# Radial equation on a logarithmic grid

## Statement

Hartree atomic units are used, with $r$ in bohr. A nonrelativistic electron of angular momentum $l$ and energy $E$ moves in the local spherical potential

$$V(r)=-\frac{Z}{r}+W(r),\qquad W(r)=\sum_{j\ge 0}w_j r^j .$$

The nucleus is a point charge, and the series for $W$ is taken to converge near $r=0$. For the all-electron silicon atom from which a pseudopotential is generated, $Z$ = 14 and $W$ is the screening potential of the electrons. The orbital is $u(r)Y_{lm}/r$, where

$$-\frac12\frac{d^2u}{dr^2}+\left[\frac{l(l+1)}{2r^2}+V\right]u=Eu,\qquad u(0)=0. \tag{1}$$

**Transformed equation.** Put $r=e^x$, $u=r^{1/2}y$ and $\lambda=l+\tfrac12$, and let primes denote $d/dx$. Then

$$y''=\left[\lambda^2+2r^2(V-E)\right]y,\qquad \int_0^\infty u^2\,dr=\int_{-\infty}^{\infty}r^2y^2\,dx. \tag{2}$$

There is no first derivative. The Coulomb term in the bracket is $-2Zr$, which vanishes as $r\to0$.

**Starting solution.** Up to a constant factor,

$$y=r^{\lambda}\left[1+c_1r+c_2r^2+O(r^3)\right],\qquad c_1=-\frac{Z}{l+1},\qquad c_2=\frac{Z^2/(l+1)+w_0-E}{2l+3}. \tag{3}$$

The first two terms depend on neither the energy nor the screening, so they can be set before either is known.

**One-function model.** Assume $W=0$, a bare nucleus. With $n=l+1$, the lowest state of each $l$ is

$$y=r^{\lambda}e^{-\kappa r},\qquad \kappa=\frac{Z}{n},\qquad E=-\frac{\kappa^2}{2}. \tag{4}$$

On an unbounded grid of uniform step $h$ in $x$, the three-point second difference shifts this energy to $E_h$. To leading order in $h$,

$$\frac{E_h-E}{E}=\frac{6n-1}{96\,n}\,h^2, \tag{5}$$

whatever the value of $Z$.

## Proof of the general statement

Since $d/dr=r^{-1}d/dx$,

$$\frac{du}{dr}=r^{-1/2}\left(y'+\tfrac12y\right),\qquad \frac{d^2u}{dr^2}=r^{-3/2}\left(y''-\tfrac14y\right).$$

In the second differentiation the terms $+\tfrac12y'$ and $-\tfrac12y'$ cancel. Insert the result in (1), multiply by $-2r^{3/2}$ and use $l(l+1)+\tfrac14=\lambda^2$. This gives the differential equation in (2). The norm follows from $u^2=ry^2$ and $dr=r\,dx$.

As $x\to-\infty$ the bracket in (2) tends to $\lambda^2$, and the two independent solutions behave as $r^{\lambda}$ and $r^{-\lambda}$. The second gives $u\sim r^{-l}$, which violates $u(0)=0$.

For the first, write $y=r^\lambda\sum_k c_kr^k$ with $c_0=1$ and $c_{-1}=0$. By the Frobenius theorem this series converges near the origin. Each power obeys $(r^{\lambda+k})''=(\lambda+k)^2r^{\lambda+k}$, and $(\lambda+k)^2-\lambda^2=k(k+2l+1)$. Equal powers in (2) therefore give, for $k\ge1$,

$$k(k+2l+1)\,c_k=-2Zc_{k-1}-2Ec_{k-2}+2\sum_{j=0}^{k-2}w_jc_{k-2-j}.$$

For $k=1$ this reads $2(l+1)c_1=-2Z$. For $k=2$ it reads $2(2l+3)c_2=-2Zc_1+2(w_0-E)$. These are the coefficients in (3).

## The model in closed form

Take the single function $y=r^\lambda e^{-\kappa r}$ with $\kappa$ undetermined. Its logarithmic derivative is $y'/y=\lambda-\kappa r$, so

$$\frac{y''}{y}=(\lambda-\kappa r)^2-\kappa r=\lambda^2-2n\kappa r+\kappa^2r^2 .$$

For $W=0$, equation (2) requires this to equal $\lambda^2-2Zr-2Er^2$. The constant terms agree, the linear terms fix $\kappa=Z/n$, and the quadratic terms fix $E=-\kappa^2/2$. The function has no node, so by the Sturm oscillation theorem it is the lowest state of its $l$. This proves (4).

Expanding the exponential gives $c_1=-\kappa$ and $c_2=\kappa^2/2$. The general formula (3) gives the same $c_1$, and

$$c_2=\frac{n\kappa^2+\kappa^2/2}{2n+1}=\frac{\kappa^2}{2}.$$

The table lists the values for the nuclear charge of silicon. They belong to the unscreened model, as do all energies below.

| State | $\kappa$ (1/bohr) | $E$ (hartree) | $c_1$ from (3) | $c_2$ from (3) | $\kappa^2/2$ |
|---|---|---|---|---|---|
| 1s | 14.00 | -98.0000 | −14.00 | 98.00 | 98.00 |
| 2p | 7.000 | -24.5000 | −7.000 | 24.50 | 24.50 |
| 3d | 4.667 | -10.8889 | −4.667 | 10.89 | 10.89 |

A second level shows where the energy enters. The 2s function $y=r^{1/2}(1-Zr/2)e^{-Zr/2}$ solves (2) with $E=-Z^2/8$. Its expansion has $c_1=-Z$, as for 1s, but $c_2=3Z^2/8$ in place of $Z^2/2$, in agreement with (3).

## The model on the grid

Write (2) as a symmetric eigenproblem with weight $r^2$, and replace $y''$ by the three-point difference:

$$-\frac{y_{i+1}-2y_i+y_{i-1}}{2h^2}+\left(\frac{\lambda^2}{2}-Zr_i\right)y_i=E_h\,r_i^2\,y_i. \tag{6}$$

By Taylor's theorem the difference quotient is $y''+h^2y''''/12+O(h^4)$, so the left side gains the term $-h^2y''''/24$. First-order perturbation theory and two integrations by parts give

$$E_h-E=-\frac{h^2}{24N}\int (y'')^2\,dx,\qquad N=\int r^2y^2\,dx .$$

With $t=2\kappa r$ one has $y''=(\lambda^2-nt+t^2/4)\,y$ and $\int t^p y^2\,dx=(2\kappa)^{-2\lambda}\,\Gamma(2\lambda+p)$. Expanding the square and summing these moments yields

$$N=\frac{(2n)!}{(2\kappa)^{2n+1}},\qquad \int (y'')^2\,dx=\frac{(2n-1)!\,(6n-1)}{16\,(2\kappa)^{2n-1}}.$$

Hence $E_h-E=-h^2\kappa^2(6n-1)/(192n)$, and division by $E=-\kappa^2/2$ proves (5). The charge drops out because $y$ is, up to a factor, a function of $x+\ln\kappa$: a change of $Z$ moves it along the grid without changing its shape.

For a numerical solution take $r_i=e^{-5+ih}/Z$ with $i=0,\dots,M$ and $Mh=10$. The grid runs from 4.81 × 10⁻⁴ to 10.6 bohr. At the outer end set $y_M=0$. At the inner end impose the two-term start from (3):

$$\frac{y_0}{y_1}=e^{-\lambda h}\,\frac{1-Zr_0/n}{1-Zr_1/n}.$$

Equation (6) is then a tridiagonal generalised eigenproblem for $y_1,\dots,y_{M-1}$. Its lowest eigenvalues follow, in hartree, for a coarse step $h$ = 0.2 and a fine step $h$ = 0.1. The error coefficient is $C=(E_h-E)/(Eh^2)$.

| State | $E_h$, coarse | $E_h$, fine | $C$, coarse | $C$, fine | $C$ from (5) |
|---|---|---|---|---|---|
| 1s | -98.2046 | -98.0511 | 0.0522 | 0.0522 | 0.0521 |
| 2p | -24.5565 | -24.5141 | 0.0576 | 0.0574 | 0.0573 |
| 3d | -10.9148 | -10.8953 | 0.0596 | 0.0592 | 0.0590 |

Each grid eigenvalue lies below the value (4). On the fine grid the largest deviation of the three coefficients from (5) is 0.22%.

## Effect of the starting solution

A truncated start imposes a wrong logarithmic derivative at the inner radius $\bar r=e^{\bar x}$. Let $\tilde y$ be the decaying solution on $x\ge\bar x$ whose logarithmic derivative there exceeds that of (4) by $\delta L$, and let $E+\delta E$ be its energy. Equation (2) gives $(y\tilde y'-\tilde y y')'=-2\,\delta E\,r^2y\tilde y$. Integration from $\bar x$ to infinity gives

$$\delta E=\frac{\delta L\;y(\bar x)\,\tilde y(\bar x)}{2\int_{\bar x}^\infty r^2y\tilde y\,dx}.$$

To leading order in $\delta L$ and $\kappa\bar r$, put $\tilde y=y$, replace the integral by $N$ and use $y(\bar x)^2=\bar r^{\,2n-1}$. Then

$$\frac{\delta E}{|E|}=\frac{4\,(2\kappa\bar r)^{2n-1}}{(2n)!}\,\delta L. \tag{7}$$

The one-term start $r^\lambda$ has logarithmic derivative $\lambda$, so $\delta L=\kappa\bar r$. The two-term start has logarithmic derivative $\lambda-\kappa\bar r/(1-\kappa\bar r)$, so $\delta L=-(\kappa\bar r)^2$ to leading order. The Coulomb term in (3) thus reduces the magnitude of the shift by the factor $\kappa\bar r$.

On the grid, the ratio $y_0/y_1$ fixes the logarithmic derivative midway between the first two points in $x$, at $\bar r=\sqrt{r_0r_1}$. For 1s on the fine grid, $Z\bar r$ = 0.00708. The grid shifts below are measured from the eigenvalue of (6) obtained with $y_0/y_1$ taken from the closed form (4).

| Start for 1s | $\delta E/\lvert E\rvert$ from (7) | $\delta E$ from (7), hartree | $\delta E$ on the grid, hartree |
|---|---|---|---|
| $r^{1/2}$ | $4(Z\bar r)^2$ | 0.0197 | 0.0192 |
| $r^{1/2}(1-Zr)$ | $-4(Z\bar r)^3$ | −1.4 × 10⁻⁴ | −1.4 × 10⁻⁴ |

The larger deviation of the two grid shifts from (7) is 2.1%. In magnitude, the one-term start adds an error equal to 38% of the 1s error on the fine grid, and the two-term start reduces this to 0.27%.

The relative shift $|\delta E|/|E|$ of the 1s level, from the leading-order formula (7), is plotted against $Z\bar r$ for both starts, with the two grid shifts at $Z\bar r$ = 0.00708 as points. The horizontal line is the relative 1s error of the fine grid, $h$ = 0.1. The one-term start reaches this error at $Z\bar r$ ≈ 0.011, while the two-term start stays below it up to $Z\bar r$ ≈ 0.05.

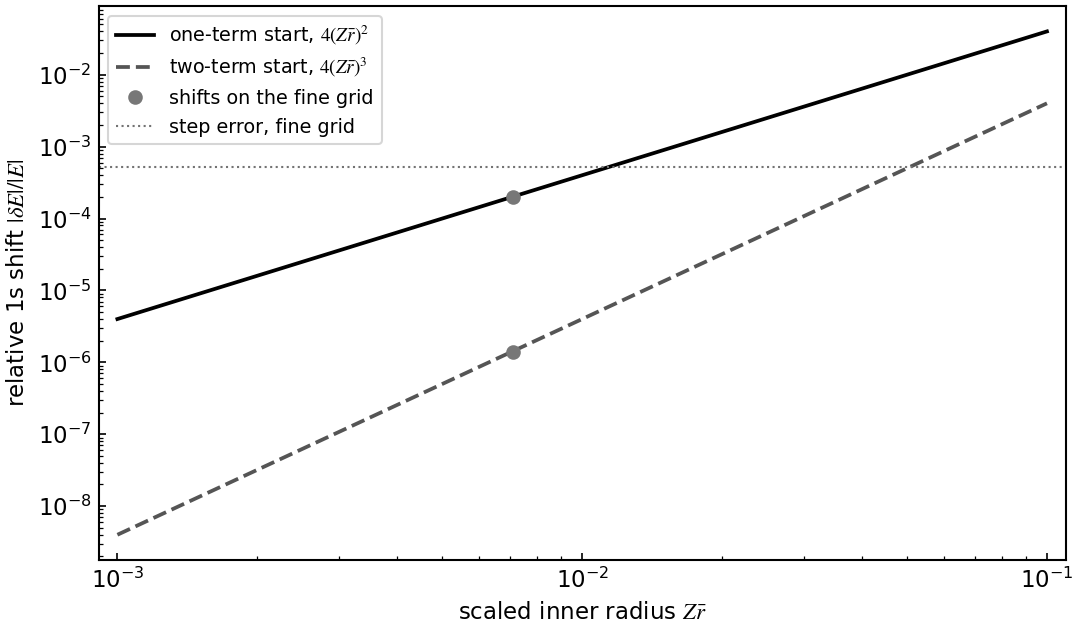

